# Final energy in a tandem with molecular injection

I want the kinetic energy of a positive ion at the exit of a tandem accelerator when the particle injected is a singly negative molecule. I follow the energy through three stages: the climb to the terminal, the break-up there, and the descent to ground.

## Conventions and premises

The elementary charge is $e>0$. Potentials are measured from ground, and the terminal stands at $V_T>0$. The injected molecule has mass $M$, charge $-e$ and kinetic energy $eV_0$ at ground potential, so $V_0$ covers all acceleration before the tandem, including extraction from the source. The ion followed to the exit has mass $m$ and charge $+qe$, with $q$ a positive integer. Both $M$ and $m$ are masses of the ions themselves, with their actual numbers of electrons.

I use these premises:

1. The potential $\Phi$ is static, and any magnetic field is static. The forces between beam particles are left out.
2. Break-up and stripping both happen inside the terminal, where $\Phi=V_T$ throughout. The charge does not change anywhere else.
3. Break-up and stripping change neither the total momentum nor the total kinetic energy of the molecule's constituents. This sets to zero the energy lost to the stripper, the energy spent on ionisation and the energy released between fragments.
4. The mechanics is Newtonian, and the constituent masses add up to $M$.

## Step 1: from ground to the terminal

A magnetic force is perpendicular to the velocity and does no work. The electric force on a charge $Q$ is $-Q\nabla\Phi$, so between points $a$ and $b$ the kinetic energy changes by

$$
K_b-K_a=-Q\int_a^b\nabla\Phi\cdot d\mathbf r=-Q\,(\Phi_b-\Phi_a).
$$

The shape of the potential along the tube drops out. For the molecule $Q=-e$, $\Phi_a=0$ and $\Phi_b=V_T$. It therefore gains $+eV_T$ and reaches the stripper with

$$
K_1=eV_0+eV_T=e(V_0+V_T).
$$

## Step 2: sharing the energy at break-up

Let the constituents after the stripper, freed electrons included, have masses $m_i$ and velocities $\mathbf v_i$, with $\sum_i m_i=M$. Let $\mathbf v$ be the velocity of the molecule just before break-up. Conservation of total momentum gives $\sum_i m_i\mathbf v_i=M\mathbf v$.

I write $\mathbf v_i=\mathbf v+\mathbf u_i$. Momentum conservation then says $\sum_i m_i\mathbf u_i=0$, the cross term in the kinetic energy vanishes, and

$$
\sum_i\tfrac12 m_i v_i^2=\tfrac12 Mv^2+\sum_i\tfrac12 m_i u_i^2 .
$$

By premise 3 the left side equals $K_1=\tfrac12Mv^2$. The last sum is then zero. Each of its terms is non-negative, so every $\mathbf u_i=0$: all constituents leave with the velocity of the molecule.

The chosen ion thus carries

$$
K_2=\tfrac12mv^2=\frac mM\,K_1=\frac mM\,e(V_0+V_T).
$$

The energy is shared in proportion to mass, and the charge of the fragment plays no part in the sharing.

The same ratio holds with relativistic kinetic energy if equal velocities are taken as the premise. With $\gamma=(1-v^2/c^2)^{-1/2}$, the molecule has $K_1=(\gamma-1)Mc^2$ and the ion has $K_2=(\gamma-1)mc^2$. Since $\gamma$ is common to both, $K_2/K_1=m/M$.

## Step 3: from the terminal to ground

Now $Q=+qe$, $\Phi_a=V_T$ and $\Phi_b=0$. The work formula of step 1 gives a gain of

$$
-qe\,(0-V_T)=qeV_T .
$$

Adding this to $K_2$ gives the final energy:

$$
\boxed{E=e\left[\frac mM\,(V_0+V_T)+qV_T\right]}
$$

The mass ratio multiplies the energy acquired before break-up. It does not multiply $qV_T$, because the ion acquires that part alone.

If the ion instead leaves the stripper with its kinetic energy lowered by $\Delta$, the gain in step 3 is unchanged, since it depends on charge and potential alone. The final energy is then $E-\Delta$.

Solving the result for the terminal voltage that delivers a wanted energy $E$ gives

$$
V_T=\frac{E/e-(m/M)V_0}{q+m/M}.
$$

## The atomic ion

When a negative atomic ion is injected, the masses $m$ and $M$ differ by the electrons removed. Going from charge $-e$ to $+qe$ removes $1+q$ electrons of mass $m_e$, so

$$
\frac mM=1-\frac{(1+q)m_e}{M}.
$$

Setting $m/M=1$ gives

$$
E_0=e\,[V_0+(1+q)V_T].
$$

Relative to the full expression, this overstates the energy by

$$
\delta E=\frac{(1+q)m_e}{M}\,e(V_0+V_T),
$$

which is the kinetic energy carried off by the freed electrons. I set $m/M=1$ in the next two sections.

## Consequence for purity: stripping before the terminal

I now relax premise 2 for an atomic ion. Suppose residual gas strips it to $+qe$ on the way up, at a point where the potential is $U<V_T$, and its charge stays fixed afterwards. I take motion along the axis and a potential that rises monotonically to the terminal and falls monotonically after it.

At the stripping point the kinetic energy is $e(V_0+U)$. From there to the exit the charge is $+qe$ and the potential falls by $U$ overall, so the exit energy is

$$
E(U)=e(V_0+U)+qeU=e\,[V_0+(1+q)U].
$$

This is the atomic result with $U$ in place of $V_T$. The ion must first get over the terminal, however, and as a positive ion it is slowed on the rest of the climb. Its kinetic energy at the terminal is

$$
K_T=e(V_0+U)-qe(V_T-U).
$$

Requiring $K_T>0$ gives

$$
U>U_{\min}=\frac{qV_T-V_0}{1+q}\qquad(qV_T>V_0).
$$

Inserting $U_{\min}$ into $E(U)$ gives $qeV_T$. This agrees with a direct reading: an ion that barely crosses the terminal has only the energy of its descent. The prematurely stripped ions therefore fill the interval

$$
qeV_T<E(U)<E_0,
$$

whose width is $e(V_0+V_T)$.

## What a magnet at the exit lets through

In a uniform field $B$ perpendicular to the velocity, the magnetic force supplies the centripetal force, $qevB=mv^2/\rho$. Hence

$$
B\rho=\frac{mv}{qe}=\frac{\sqrt{2mE}}{qe}.
$$

For fixed $m$ and $q$, $B\rho$ is proportional to $\sqrt E$. I centre the magnet on $E_0$ and give it an assumed relative half-width $\delta$ in $B\rho$. Prematurely stripped ions have $E(U)<E_0$, so the lower edge decides, and they pass if $E(U)\ge(1-\delta)^2E_0$. With $E_0-E(U)=(1+q)e(V_T-U)$ this becomes

$$
V_T-U\le\delta(2-\delta)\left[V_T+\frac{V_0}{1+q}\right].
$$

Of the prematurely stripped ions considered here that cross the terminal, the magnet thus passes those stripped where the potential lies below $V_T$ by no more than the voltage on the right.

## Numerical illustration: As⁻ stripped to As⁺⁺

I inject As⁻ with $V_0=$ 50 kV into a tandem with $V_T=$ 750 kV and select $q=$ 2. The mass of the neutral atom is 74.92 amu. The energy budget with $m/M=1$ is:

| Stage | Energy (keV) |
|---|---|
| Injection, $eV_0$ | 50.00 |
| Gain on the climb, $eV_T$ | 750.0 |
| Gain on the descent, $qeV_T$ | 1500 |
| Final energy, $E_0$ | 2300 |

The three freed electrons carry off $\delta E=$ 17.6 eV, which is a fraction 7.6 × 10⁻⁶ of $E_0$.

An ion stripped too early to As⁺⁺ gets over the terminal if it is stripped above $U_{\min}=$ 483 kV. Such ions leave with energies between 1500 and 2300 keV. With the assumed magnet half-width $\delta=$ 0.01, those with at least 2254 keV pass, which means they were stripped within 15.3 kV of the terminal potential. The intended As⁺⁺ beam has a final energy of **2300 keV**.

The exit energy rises linearly with the potential $U$ at which the ion is stripped, and only a short stretch next to the terminal potential lies above the lower edge of the magnet. Plotted is $E(U)$ for early-stripped As⁺⁺ that gets over the terminal, with $V_0=$ 50 kV, $V_T=$ 750 kV and $\delta=$ 0.01 held fixed.

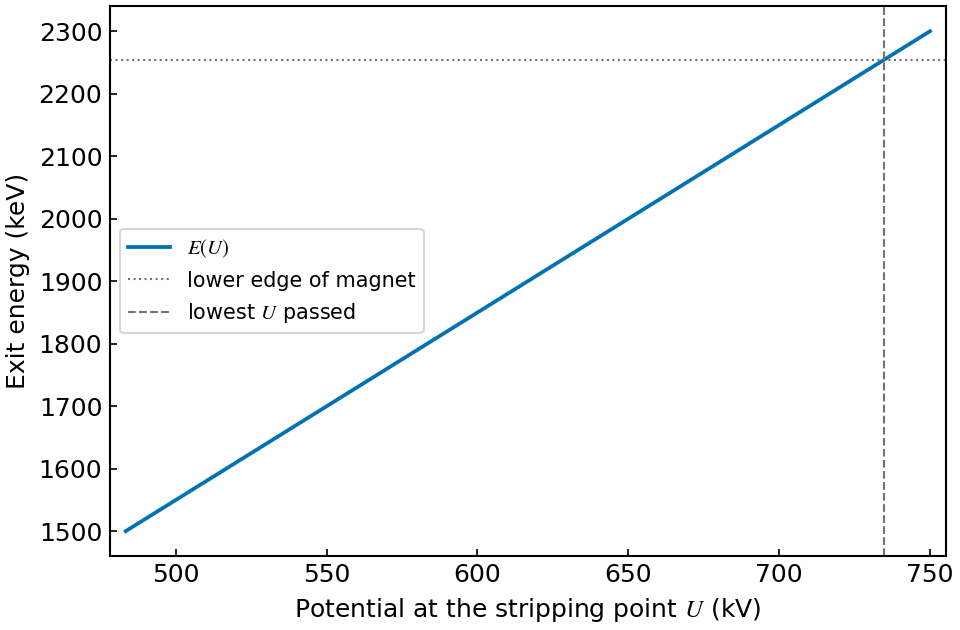

